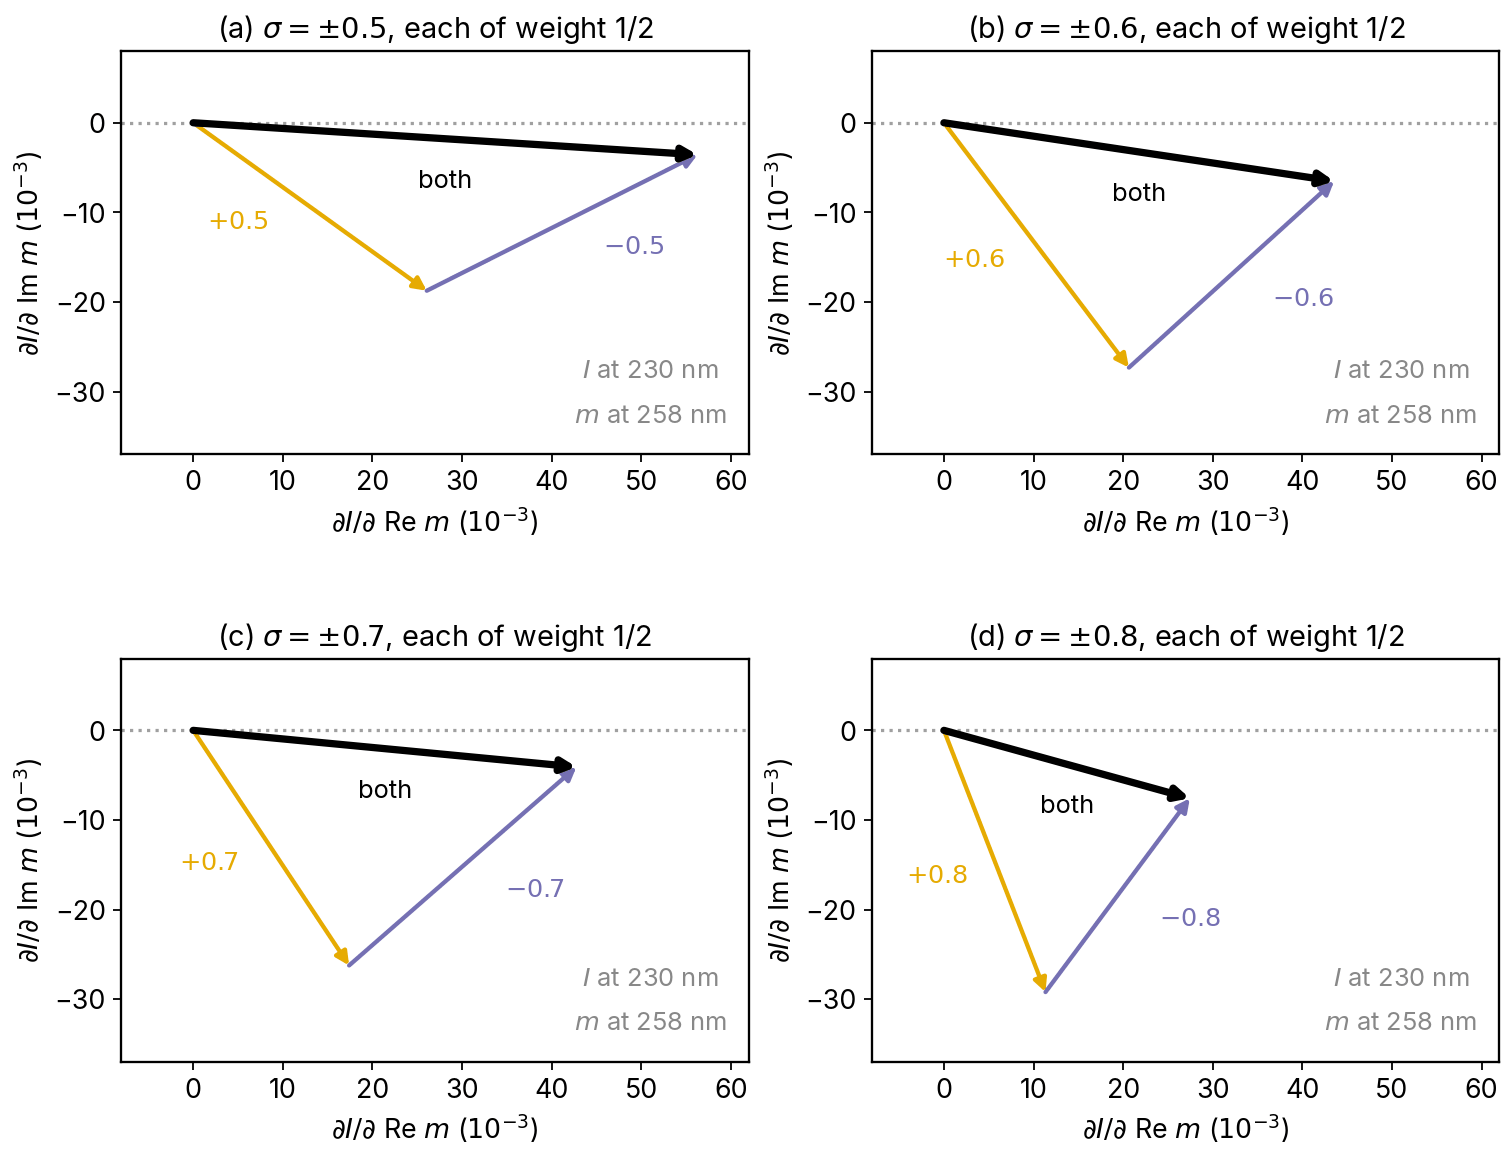

You can get a decision from the black arrows alone. I'll assume you want to use the mask pixel at 258 nm to trim the brightness at 230 nm, and that its phase is poorly controlled.

Here $m$ is the pixel's complex transmission and $I$ the image intensity, with a fully open mask giving 1. A black arrow's horizontal run is the response to a real change in $m$, your trim. Its vertical drop is the response to an imaginary change, which is what a small phase error produces in this nearly clear pixel.

**1. Set a limit on the slope.** Say an imaginary error may disturb $I$ by at most one eighth as much as a real change of the same size. In panel (b) the arrow drops about 6.5 over a run of about 43, a ratio of 0.15, so $\sigma=\pm0.6$ fails. Do the same for the other three. Two pairs pass, and they aren't neighbours in $\sigma$ (the source position as a fraction of the lens aperture).

**2. Of those two, take the longer run.** It needs the smaller trim. For scale, raising $I$ by 0.001 with $\pm0.8$ takes a real change of $0.001/0.027\approx0.037$. Your winner needs about half that.

**Keep both source points of the pair.** The gold arrow is one side's contribution, and in (b) to (d) it drops further than it runs. With that side alone, phase would move the image more than your trim does. The purple arrow climbs back and cancels most of the drop. In perfect focus the two sides would cancel it exactly; the drop that remains comes from the 40 nm defocus used here. If your chosen pair still drops too much, work on focus next.

These arrows come from a scalar, thin-mask calculation at 193 nm for one line pattern, and they describe one pixel acting on one image point. Before you fix the source for a whole mask, redraw them for the other points you care about, because the ranking may change.